# When is a thin amorphous barrier film the stable one?

## Problem

An amorphous Ta–Si–N film lies between Cu (face 1) and SiO₂ (face 2). In bulk, the crystalline form of the same composition has the lower free energy. In the film, crystallisation also replaces both interfaces. The task is to find the thickness below which the amorphous film has the lower total free energy.

The film is treated as a model system. Temperature and thicknesses are given conditions; all material parameters are assumed.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Temperature | $T$ | 700 K | given |
| Thickness of film A | $h_A$ | 1.5 nm | given |
| Thickness of film B | $h_B$ | 2.5 nm | given |
| Enthalpy released on crystallisation, per mole of atoms | $H$ | 5 kJ/mol | assumed |
| Temperature at which the bulk free energies are equal | $T_0$ | 2000 K | assumed |
| Volume of the amorphous phase, per mole of atoms | $V$ | 8 cm³/mol | assumed |
| Interface energy, amorphous film on Cu | $\gamma_{a1}$ | 0.60 J/m² | assumed |
| Interface energy, amorphous film on SiO₂ | $\gamma_{a2}$ | 0.40 J/m² | assumed |
| Interface energy, crystalline film on Cu | $\gamma_{c1}$ | 1.05 J/m² | assumed |
| Interface energy, crystalline film on SiO₂ | $\gamma_{c2}$ | 0.75 J/m² | assumed |
| Interface energy, crystal against amorphous phase | $\gamma_{ac}$ | 0.50 J/m² | assumed |
| Smallest thickness of an amorphous remnant layer | $\delta$ | 0.4 nm | assumed |

1. Derive the critical thickness $h_c$ and evaluate it at $T$.
2. Decide which form of films A and B has the lower free energy, and by how much per area.
3. Find the temperature at which the two forms of film B have equal free energy.
4. Check whether a partly crystallised film could have a still lower free energy. Repeat the check with an assumed smaller value $\gamma_{ac}'=$ 0.10 J/m².

**Premises.** Temperature and pressure are fixed, so the Gibbs free energy decides. The film exchanges no atoms with Cu or SiO₂. Both forms are free of stress, and the crystalline form is a single phase without grain boundaries. Interface energies are free energies per area that depend neither on temperature nor on layer thickness. The two bulk phases have equal heat capacities, and $V$ is constant.

**Convention.** The thickness $h$ is that of the film in its amorphous state. If the density changes on crystallisation, the crystalline film has another thickness but the same number of atoms, so $h$ still labels the same film.

## Step 1: Count the free energy per area

A film of amorphous thickness $h$ contains $h/V$ moles of atoms per area. Let $\mu_a$ and $\mu_c$ be the bulk free energies per mole of atoms in the amorphous and crystalline phases.

> **Stop and predict.** Which terms of the total free energy grow with $h$, and which do not?

The bulk terms grow in proportion to $h$. The interface terms stay fixed, because each form of the film has two faces at any thickness:

$$G_a(h)=\frac{h}{V}\,\mu_a+\gamma_{a1}+\gamma_{a2},\qquad
G_c(h)=\frac{h}{V}\,\mu_c+\gamma_{c1}+\gamma_{c2}.$$

Define the bulk free energy released per amorphous volume, and the rise in interface energy at each face:

$$g=\frac{\mu_a-\mu_c}{V},\qquad \Delta\Gamma_i=\gamma_{ci}-\gamma_{ai},\qquad \Delta\Gamma=\Delta\Gamma_1+\Delta\Gamma_2.$$

Subtracting the two totals gives the free-energy change on complete crystallisation:

$$D(h)=G_c(h)-G_a(h)=\Delta\Gamma-g\,h.$$

A positive $D$ means that the amorphous film has the lower free energy.

> **Stop and predict.** Take $g>0$ and $\Delta\Gamma>0$. What is the sign of $D$ for a very thin film, and what is it for a very thick one?

As $h\to0$, $D$ tends to $\Delta\Gamma$, which is positive. As $h$ grows, $D$ falls along a straight line of slope $-g$ and becomes negative. It crosses zero once, at

$$\boxed{h_c=\frac{\Delta\Gamma}{g}}$$

For $h<h_c$ the amorphous film has the lower free energy; for $h>h_c$ the crystalline film does. The units agree: J/m² divided by J/m³ gives m.

## Step 2: Find the bulk driving force

The table gives an enthalpy, but the formula needs a free energy.

> **Stop and predict.** Is $g$ at temperature $T$ larger or smaller than $H/V$?

Let $S$ be the entropy of the amorphous phase minus that of the crystal, per mole of atoms. Then

$$\mu_a-\mu_c=H-TS.$$

Equal heat capacities make $H$ and $S$ independent of temperature. The difference vanishes at $T_0$, so $S=H/T_0$. Therefore

$$g(T)=\frac{H}{V}\left(1-\frac{T}{T_0}\right).$$

Since $0<T<T_0$, the bracket lies between 0 and 1, and $g$ is smaller than $H/V$. The entropy of the amorphous phase offsets part of its higher enthalpy.

With the data,

- $H/V=$ 5 kJ/mol ÷ 8 cm³/mol $=$ 0.625 kJ/cm³
- $1-T/T_0=1-$ 700 K ÷ 2000 K $=$ 0.650
- $g=$ 0.406 kJ/cm³

For the next step, note that 1 kJ/cm³ multiplied by 1 nm equals 1 J/m².

## Step 3: Evaluate the critical thickness

The rises in interface energy are

- on Cu: $\Delta\Gamma_1=$ 1.05 J/m² − 0.60 J/m² $=$ 0.450 J/m²
- on SiO₂: $\Delta\Gamma_2=$ 0.75 J/m² − 0.40 J/m² $=$ 0.350 J/m²
- together: $\Delta\Gamma=$ 0.800 J/m²

Hence

$h_c=$ 0.800 J/m² ÷ 0.406 kJ/cm³ $=$ **1.97 nm**.

> **Stop and predict.** Place films A and B on either side of this value before reading on. What sign of $D$ do you expect for each?

Film A is thinner than $h_c$, and film B is thicker. From $D=\Delta\Gamma-gh$:

| Film | $h$ (nm) | $gh$ (J/m²) | $D$ (J/m²) | Lower free energy |
|---|---|---|---|---|
| A | 1.5 | 0.609 | 0.191 | amorphous |
| B | 2.5 | 1.02 | −0.216 | crystalline |

The composition and the bulk driving force are the same in both films. The sign changes because the bulk gain scales with thickness while the interface cost does not.

## Step 4: Change the temperature

> **Stop and predict.** Film B favours the crystal at 700 K. Will heating strengthen or weaken that preference?

Insert $g(T)$ into the critical thickness:

$$h_c(T)=\frac{\Delta\Gamma\,V}{H\,(1-T/T_0)},\qquad
\frac{dh_c}{dT}=\frac{h_c}{T_0-T}.$$

The derivative is positive below $T_0$. Heating reduces the bulk driving force while the interface cost stays fixed, so the range of thickness in which the amorphous film is favoured widens. The preference of film B for the crystal weakens.

The two forms of film B have equal free energy when $h_c(T^*)=h_B$. Solving for the temperature gives

$$T^*=T_0\left(1-\frac{\Delta\Gamma\,V}{H\,h_B}\right).$$

The combination $\Delta\Gamma V/H=$ 1.28 nm is the critical thickness extrapolated to $T=0$ in this model. Film B is thicker than that, so $T^*$ is positive:

$T^*=$ 2000 K × (1 − 1.28 nm ÷ 2.5 nm) $=$ **976 K**.

Between $T^*$ and $T_0$, the amorphous form of film B has the lower free energy, even though the bulk crystal is still favoured there.

Which of the two forms has the lower free energy at a given temperature and thickness? The plot shows $h_c(T)$ for fixed $\Delta\Gamma=$ 0.800 J/m², $H/V=$ 0.625 kJ/cm³ and $T_0=$ 2000 K: below the curve it is the amorphous form, above it the crystalline one. The line of film B meets the curve at $T^*$, and that of the thinner film A meets it at a lower temperature.

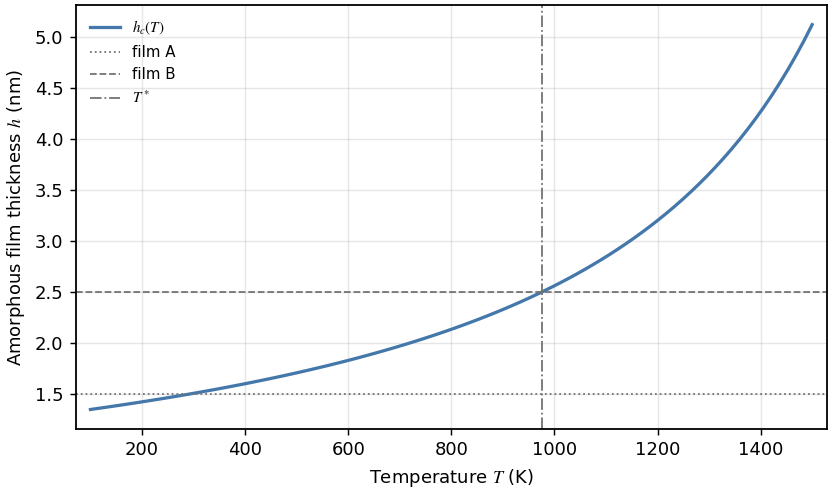

## Step 5: Test partly crystallised films

So far, two states have been compared: fully amorphous and fully crystalline. Now let one continuous crystalline layer form, possibly with amorphous remnants between it and the faces. Let $x$ be the amorphous thickness that has been converted. Each remnant is a layer at least $\delta=$ 0.4 nm thick, which exceeds the width per atom, $(V/N_A)^{1/3}=$ 0.237 nm.

> **Stop and predict.** Suppose a thin amorphous remnant stays next to the Cu. Which interface energy is avoided, and which new one must be paid?

At each face there are two possibilities:

- The crystal touches the face. The cost is $c_i=\Delta\Gamma_i$.
- An amorphous remnant covers the face. The old interface survives, and a crystal–amorphous interface is added. The cost is $c_i=\gamma_{ac}$.

Relative to the fully amorphous film, the free energy per area is

$$D(x)=c_1+c_2-g\,x.$$

Let $n$ be the number of faces covered by a remnant. For $n=0$ the crystalline layer touches both faces and fills the film, so $x=h$. For $n=1$ or $2$ the range is $0<x\le h-n\delta$. Since $D$ falls with $x$, its lowest value for given $n$ and costs is reached at $x=h-n\delta$:

$$D_{\min}=e_1+e_2-g\,h,$$

with $e_i=\Delta\Gamma_i$ where the crystal touches the face and $e_i=\gamma_{ac}+g\delta$ where a remnant covers it. The term $g\delta$ is the bulk gain that the remnant gives up.

For given $e_1$ and $e_2$, no state has negative $D$ as long as $h<(e_1+e_2)/g$. Above that thickness, some allowed $x$ makes $D$ negative. The choices at the two faces are independent, so the smallest sum is the sum of the smaller $e_i$ at each face. The fully amorphous film is therefore the lowest of all these states for $h$ below

$$h^*=\frac{\min(\Delta\Gamma_1,\gamma_{ac}+g\delta)+\min(\Delta\Gamma_2,\gamma_{ac}+g\delta)}{g}.$$

This equals $h_c$ when $\gamma_{ac}+g\delta$ is at least as large as both $\Delta\Gamma_1$ and $\Delta\Gamma_2$.

**With the tabulated value.** Here $\gamma_{ac}=$ 0.50 J/m² exceeds both $\Delta\Gamma_1$ and $\Delta\Gamma_2$. Hence $h^*=$ 1.97 nm, the same as $h_c$. A remnant costs more than the contact it avoids and also gives up some bulk gain. The conclusions for films A and B stand within this wider set of states.

> **Stop and predict.** Now lower the crystal–amorphous energy to 0.10 J/m². Does film A remain fully amorphous in its state of lowest free energy?

**With the smaller value.** Now $\gamma_{ac}'+g\delta=$ 0.263 J/m² is below both $\Delta\Gamma_1$ and $\Delta\Gamma_2$, so remnants at both faces give the smallest sum:

$h^*=2\gamma_{ac}'/g+2\delta=$ 2 × 0.10 J/m² ÷ 0.406 kJ/cm³ + 2 × 0.4 nm $=$ 1.29 nm.

Film A is thicker than this. With a remnant of thickness $\delta$ at each face, the converted thickness is $x=h_A-2\delta=$ 0.700 nm, and $D=2\gamma_{ac}'-gx=$ −0.0844 J/m² is negative. The thickness $h_c$ still separates the fully amorphous from the fully crystalline state, but film A now has a partly crystalline state below both.

## Answers

1. $h_c=\Delta\Gamma/g=$ 1.97 nm at 700 K.
2. Film A is lower in free energy when amorphous, by 0.191 J/m². Film B is lower when crystalline, by 0.216 J/m².
3. The two forms of film B have equal free energy at 976 K.
4. With $\gamma_{ac}=$ 0.50 J/m², no partly crystallised layer state undercuts the preferred form of either film. With 0.10 J/m², the limit for a fully amorphous film drops to 1.29 nm, and film A exceeds it.

These numbers belong to the model with its assumed parameters. They rank states by free energy; no crystallisation rate entered the derivation.